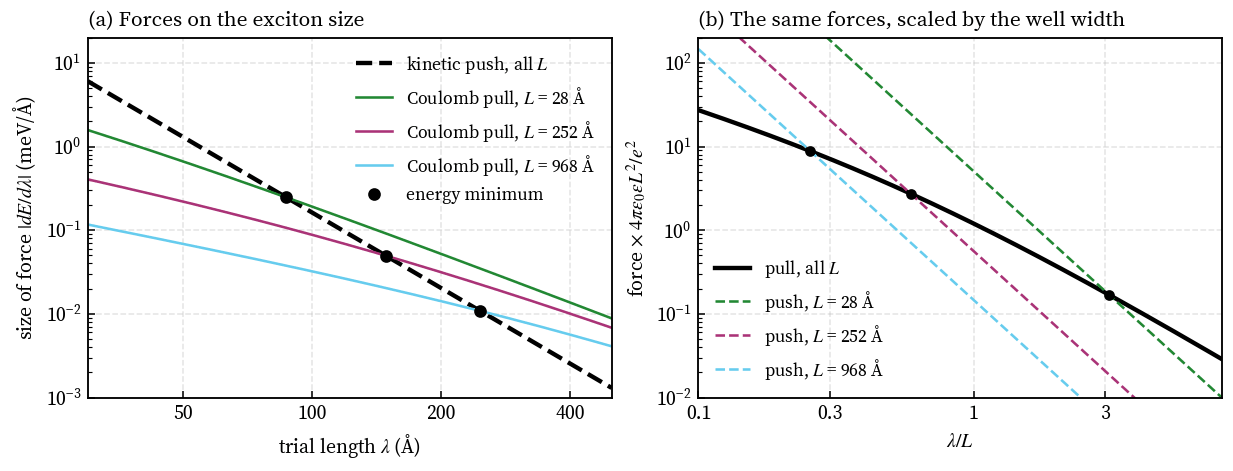

**Claim.** For every well width $L$, the variational exciton energy $E(\lambda)$ has exactly one stationary point, a minimum.

**Proof.** Take lowest hard-wall subband states and in-plane motion $e^{-\rho/\lambda}$. The kinetic push is $A/\lambda^3$, with $A>0$ independent of $L$. With $t=k\lambda/2$, where $k$ is the in-plane wavevector, the Coulomb pull $P$ obeys

$$\lambda^2P\propto\int_0^\infty F\!\left(\frac{2tL}{\lambda}\right)\frac{t^2\,dt}{(1+t^2)^{5/2}}.$$

The form factor $F(kL)=\langle e^{-k|z_e-z_h|}\rangle$ decreases with $k$ from $F(0)=1$, so $\lambda^2P$ grows with $\lambda$ and stays bounded. Hence $\lambda^3P$ rises strictly from 0 to infinity and equals $A$ once. Since $dE/d\lambda=(\lambda^3P-A)/\lambda^3$ turns from negative to positive there, the point is a minimum. ∎

**Test.** The proof requires the pull to fall more slowly than $\lambda^{-2}$. Follow the black curve in (b) from $\lambda/L=0.1$ to 1: the bound permits a hundredfold loss, but the curve loses only a factor of about 20. Its steepest part, at the right, must still obey the bound; lay a slope of $-2$ against it.

In (a), the crossing angle shows how firmly the size is held, relative to the pull. It opens most for the well whose pull is weakest. That firmness belongs to the trial energy: lacking correlation along $z$, it underbinds wide wells.

Timing: a run of the calculation behind this needed under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
